\section*{Aperture response at the Nyquist frequency: an interline CCD with a narrow opening}

\paragraph{Problem.}
An interline CCD has a pixel pitch $p=7.4\,\mu\mathrm{m}$ along its rows and its columns. Each pixel has a rectangular photodiode opening of width $w=2.6\,\mu\mathrm{m}$ along the row direction $x$ and height $h=5.8\,\mu\mathrm{m}$ along the column. An opaque shield covers the rest of the pixel. The sensitivity is uniform over the opening, and each photoelectron generated below an opening is collected in the pixel to which that opening belongs. Pixel $n$ of a row has the centre of its opening at $X_n=np$.

A pattern that varies along $x$ alone generates, during one exposure, the areal density of photoelectrons
\begin{equation}
g(x)=g_0\left[1+m\cos(2\pi f x+\varphi)\right],
\end{equation}
with $g_0=400\,\mu\mathrm{m}^{-2}$ and $m=0.5$. The spatial frequency $f$ counts cycles per length. When the opening is compared with one of another width, $p$, $h$, $g_0$ and $m$ keep their values.

\begin{enumerate}
\item[(a)] Find the modulation transfer function (MTF) of the aperture at the Nyquist frequency, for the given opening and for full linear fill, $w=p$.
\item[(b)] Find the charges in even and odd pixels at the Nyquist frequency for $\varphi=0$ and for $\varphi=\pi/3$.
\item[(c)] A pattern has the frequency $f_2=110\,\mathrm{mm}^{-1}$. Find the frequency at which it is recorded, and its aperture response for both widths.
\item[(d)] For a pattern with a flat spatial power spectrum, find the share of the recorded pattern variance that comes from above the Nyquist frequency.
\item[(e)] Find the width that gives the largest ratio of Nyquist amplitude to shot noise.
\end{enumerate}

\section*{Solution, as comments on its steps}

\paragraph{1. ``The pixel averages the pattern over its opening.''}
The charge, counted in electrons, is the integral of $g$ over the opening. The pattern does not depend on the column coordinate, so that integration gives the factor $h$. For an opening centred at $X$,
\begin{equation}
N(X)=h\int_{X-w/2}^{X+w/2} g(x)\,dx .
\end{equation}
The constant part of $g$ gives $g_0hw$. The cosine part needs
\begin{equation}
\int_{X-w/2}^{X+w/2}\cos(2\pi fx+\varphi)\,dx
=\frac{\sin(2\pi fX+\varphi+\pi fw)-\sin(2\pi fX+\varphi-\pi fw)}{2\pi f}.
\end{equation}
The identity $\sin(a+b)-\sin(a-b)=2\cos a\,\sin b$ turns the right-hand side into $\cos(2\pi fX+\varphi)\,\sin(\pi fw)/(\pi f)$. Therefore
\begin{equation}
N(X)=\bar N\left[1+m\,H(f)\cos(2\pi fX+\varphi)\right],
\end{equation}
\begin{equation}
\bar N=g_0hw,\qquad H(f)=\frac{\sin(\pi fw)}{\pi fw}.
\end{equation}
The frequency and the phase of the cosine have survived the averaging. Its relative amplitude has changed from $m$ to $mH(f)$.

\paragraph{2. ``The MTF is the modulus of $H$.''}
Modulation means amplitude divided by mean. The MTF is the modulation of $N(X)$, with $X$ treated as a continuous variable, divided by the modulation $m$ of the pattern:
\begin{equation}
\mathrm{MTF}(f)=\left|\frac{\sin(\pi fw)}{\pi fw}\right| .
\end{equation}
The pitch is absent from this formula, because no sampling has yet taken place. The modulus removes a sign that carries information: for $1/w<f<2/w$ the sine is negative, and a bright line centred on an opening gives less charge than the mean. For $f<1/p$ and $w\le p$ the argument $\pi fw$ is smaller than $\pi$, so $H$ is positive and the bars may be dropped.

\paragraph{3. ``At the Nyquist frequency the response depends on $w/p$.''}
Samples at the spacing $p$ have the Nyquist frequency
\begin{equation}
f_N=\frac{1}{2p}=67.6\,\mathrm{mm}^{-1},
\end{equation}
which is one cycle per two pixels. The argument of the sine becomes a ratio of lengths,
\begin{equation}
\pi f_Nw=\frac{\pi}{2}\,\frac{w}{p},\qquad
H(f_N)=\frac{\sin(\pi w/2p)}{\pi w/2p}.
\end{equation}
With $w=0.0026\,\mathrm{mm}$, the product $\pi f_Nw$ is the pure number $0.552$, an angle in radians. The answers to (a) are
\begin{equation}
H(f_N)=0.950\quad\text{for the given opening},\qquad
H(f_N)=\frac{2}{\pi}=0.637\quad\text{for } w=p .
\end{equation}
The second value follows from $\sin(\pi/2)=1$. In that case the opening covers one half-cycle of the pattern, and $2/\pi$ is the mean of a cosine over the half-cycle around its crest.

\paragraph{4. ``The fill that counts is linear.''}
The ratio in comment 3 is $w/p=0.351$. The area fill factor is a different number, $wh/p^2=0.275$. The height $h$ multiplies the mean and the amplitude alike and cancels in the modulation, so the area fill factor must not be put in the place of $w/p$. For a pattern that varies along the columns, $h$ takes the place of $w$. The two directions then have different responses when $h\ne w$ and both lengths are at most $p$, as the monotonic fall proved in comment 5 shows.

\paragraph{5. ``The response rises towards 1 as the opening narrows.''}
Let $s(x)=\sin x/x$. Its derivative is
\begin{equation}
s'(x)=\frac{x\cos x-\sin x}{x^2}.
\end{equation}
The numerator vanishes at $x=0$ and has the derivative $-x\sin x$, which is negative for $0<x<\pi$. The numerator is thus negative there, and $s$ falls strictly from its limit 1 at $x\to0$. At the Nyquist frequency $x=\pi w/2p$ is at most $\pi/2$. Each reduction of $w$ at fixed $p$ therefore raises $H(f_N)$, and the limit for $w/p\to0$ is 1.

What rises is a ratio. The amplitude in electrons is
\begin{equation}
D=m\,H(f_N)\,\bar N=m\,g_0h\,\frac{2p}{\pi}\,\sin\frac{\pi w}{2p},
\end{equation}
and this falls as $w$ is reduced from $p$. It is $2865$ electrons for the given opening and $5465$ electrons for full linear fill. The narrow opening has the higher relative contrast because its mean has fallen by a larger factor than its amplitude.

\paragraph{6. ``The recorded contrast at Nyquist is not yet fixed by the MTF.''}
Now the samples enter. At $f=f_N$ and $X_n=np$ the phase of the cosine is $\pi n+\varphi$, so
\begin{equation}
N_n=\bar N\left[1+(-1)^n\,m\,H(f_N)\cos\varphi\right].
\end{equation}
The mean charge is $\bar N=6032$ electrons. This gives the answers to (b):
\begin{center}
\begin{tabular}{lcc}
 & even $n$ & odd $n$ \\
$\varphi=0$ & $8897$ electrons & $3167$ electrons \\
$\varphi=\pi/3$ & $7465$ electrons & $4599$ electrons
\end{tabular}
\end{center}
The recorded modulation, half the difference of the two charges divided by their mean, is $0.475$ in the first case and $0.238$ in the second. At $\varphi=\pi/2$ it vanishes, although the aperture response is unchanged. The samples contain the product $mH(f_N)\cos\varphi$, from which $H(f_N)$ cannot be separated unless $m$ and $\varphi$ are known.

\paragraph{7. ``The factor $2/\pi$ can appear twice.''}
If the phase is distributed uniformly, the mean of $|\cos\varphi|$ is
\begin{equation}
\frac{1}{\pi}\int_{-\pi/2}^{\pi/2}\cos\varphi\,d\varphi=\frac{2}{\pi}.
\end{equation}
This factor comes from the position of the pattern relative to the pixels and holds for each width $w$. The factor $2/\pi$ of comment 3 comes from the averaging within a pixel and belongs to $w=p$. For full linear fill, the phase-averaged recorded modulation divided by $m$ contains both and equals $(2/\pi)^2=0.405$. For the given opening it is $(2/\pi)H(f_N)=0.605$.

\paragraph{8. ``A small detuning makes the aperture response readable.''}
Take the frequency $f=(1-1/q)f_N$ with an integer $q>1$. The phase at pixel $n$ is $\pi n-\pi n/q+\varphi$, and
\begin{equation}
N_n=\bar N\left[1+(-1)^n\,m\,H(f)\cos\!\left(\varphi-\frac{\pi n}{q}\right)\right].
\end{equation}
The alternation from pixel to pixel now has a slow envelope. Over $q$ successive pixels the angle $\varphi-\pi n/q$ advances through a range of $\pi$ in steps of $\pi/q$, so one of its values lies within $\pi/2q$ of a multiple of $\pi$. The largest relative deviation from $\bar N$ is then at least $mH(f)\cos(\pi/2q)$ and at most $mH(f)$, whatever $\varphi$ is. For $q=50$ the factor $\cos(\pi/2q)$ is $0.99951$. The response read in this way is $H(f)=0.952$ at $f=66.2\,\mathrm{mm}^{-1}$.

\paragraph{9. ``Higher frequencies return as lower ones.''}
The frequency $f_2$ of part (c) lies between $f_N$ and $1/p$. Write $f_2=1/p-f_a$. At the pixel centres,
\begin{equation}
\cos(2\pi np f_2+\varphi)=\cos(2\pi n-2\pi npf_a+\varphi)=\cos(2\pi npf_a-\varphi).
\end{equation}
The samples are those of a pattern at the alias frequency
\begin{equation}
f_a=\frac1p-f_2=25.1\,\mathrm{mm}^{-1},
\end{equation}
with the sign of the phase reversed. The averaging acts before the sampling, so the amplitude carries the response at $f_2$, not the response at $f_a$:
\begin{equation}
H(f_2)=0.871\quad\text{for the given opening},\qquad
H(f_2)=0.216\quad\text{for } w=p .
\end{equation}
The recorded alias imitates a genuine pattern at $f_a$ of modulation $m\,H(f_2)/H(f_a)$. This is $0.438$ for the given opening. For $w=p$ the equality $\sin(\pi f_2p)=\sin(\pi f_ap)$ reduces the expression to $m f_a/f_2=0.114$.

\paragraph{10. ``Narrow openings alias more strongly'' needs a range.}
For $f_N<f<1/p$ and $w\le p$ the argument $\pi fw$ stays below $\pi$. By comment 5, each reduction of $w$ then raises $H(f)$, and with it the relative amplitude of the alias. Above $1/p$ this ordering can fail at a single frequency. At $f=3/(2p)$, full linear fill gives $|H|=2/(3\pi)$, whereas the narrower opening $w=2p/3$ gives $\sin\pi=0$. A statement about all higher frequencies together needs a spectrum, which part (d) supplies.

\paragraph{11. ``For a flat spectrum the aliased share grows as $w/p$ falls.''}
Let the pattern be a sum of cosines with independent, uniformly distributed phases. A component of relative amplitude $a$ contributes $a^2H^2/2$ to the variance of $N_n/\bar N$. With a flat spectral density $S$, the frequency interval $df$ contributes $S\,H(f)^2\,df$. The spectrum is first cut off at a finite frequency, with $S$ small enough to keep $g(x)$ non-negative, and the cutoff then goes to infinity. The density $S$ cancels in the share. With $x=\pi fw$ and $x_N=\pi w/2p$, the share from above $f_N$ is
\begin{equation}
A=\frac{\int_{x_N}^{\infty}(\sin x/x)^2\,dx}{\int_0^{\infty}(\sin x/x)^2\,dx}.
\end{equation}
Integration by parts gives
\begin{equation}
\int_0^{x_N}\frac{\sin^2x}{x^2}\,dx=\mathrm{Si}(2x_N)-\frac{\sin^2x_N}{x_N},\qquad
\mathrm{Si}(z)=\int_0^z\frac{\sin t}{t}\,dt .
\end{equation}
Since $\mathrm{Si}(z)\to\pi/2$ for $z\to\infty$, the denominator of $A$ is $\pi/2$, and
\begin{equation}
A=1-\frac{2}{\pi}\left[\mathrm{Si}(2x_N)-\frac{\sin^2x_N}{x_N}\right].
\end{equation}
The derivative of $A$ with respect to $x_N$ is $-(2/\pi)(\sin x_N/x_N)^2$, which is negative for $w\le p$. The share therefore grows with each reduction of $w$. The answers to (d) are $A=0.660$ for the given opening and $A=0.226$ for full linear fill.

\paragraph{12. ``The best width depends on what is maximised.''}
The MTF at Nyquist favours $w\to0$ and the amplitude $D$ favours $w=p$. For part (e), let the collected electrons obey Poisson statistics and let no other noise be present. The variance in pixel $n$ is then $N_n$, and its mean over an even and an odd neighbour is $\bar N$. With $\varphi=0$, the ratio of amplitude to root-mean-square noise is
\begin{equation}
Q=\frac{D}{\sqrt{\bar N}}=m\,H(f_N)\sqrt{\bar N},\qquad
Q^2=m^2g_0h\,\frac{2p}{\pi}\,\frac{\sin^2x_N}{x_N}.
\end{equation}
The derivative of $\sin^2x/x$ is $\sin x\,(2x\cos x-\sin x)/x^2$. The bracket $u(x)=2x\cos x-\sin x$ has $u(0)=0$, $u'(0)=1$, $u(\pi/2)=-1$ and $u''(x)=-3\sin x-2x\cos x<0$ for $0<x<\pi/2$. It is thus concave, starts upwards and ends below zero, so it has one zero inside the interval, where it changes from positive to negative. That zero is the maximum of $Q$:
\begin{equation}
\tan x_N=2x_N,\qquad x_N=1.17,\qquad
w=\frac{2p}{\pi}\,x_N=5.49\,\mu\mathrm{m}.
\end{equation}
The corresponding linear fill, $w/p=0.742$, contains neither $g_0$ nor $m$ nor $h$.

Comment 12 is illustrated by plotting $H(f_N)$, $D$ and $Q$ against the width $w$, with $D$ and $Q$ divided by their largest values for $w\le p$, at fixed $p=7.4\,\mu\mathrm{m}$, $h=5.8\,\mu\mathrm{m}$, $g_0=400\,\mu\mathrm{m}^{-2}$, $m=0.5$ and $\varphi=0$. As the opening widens, the response falls and the amplitude rises all the way to $w=p$, while $Q$ passes through its maximum at the marked width of $5.49\,\mu\mathrm{m}$.

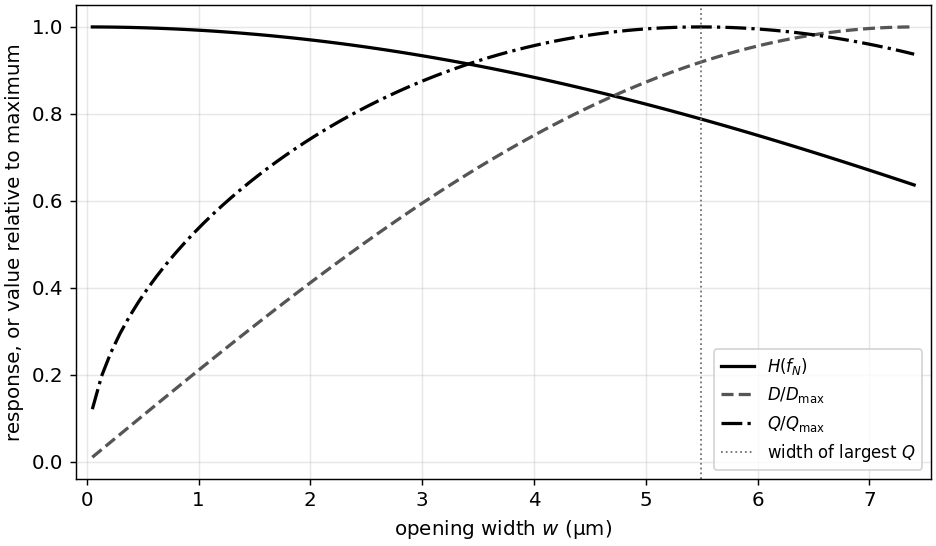

\paragraph{13. The three widths side by side.}
\begin{center}
\begin{tabular}{lccc}
 & given & largest $Q$ & full linear fill \\
$w$ ($\mu$m) & $2.6$ & $5.49$ & $7.4$ \\
$H(f_N)$ & $0.950$ & $0.788$ & $0.637$ \\
$\bar N$ (electrons) & $6032$ & $12739$ & $17168$ \\
$D$ (electrons) & $2865$ & $5022$ & $5465$ \\
$A$ & $0.660$ & $0.359$ & $0.226$ \\
$Q$ & $36.9$ & $44.5$ & $41.7$
\end{tabular}
\end{center}
From left to right the aperture response and the aliased share fall, while the mean charge and the amplitude rise. The ratio $Q$ passes through its maximum in the middle column.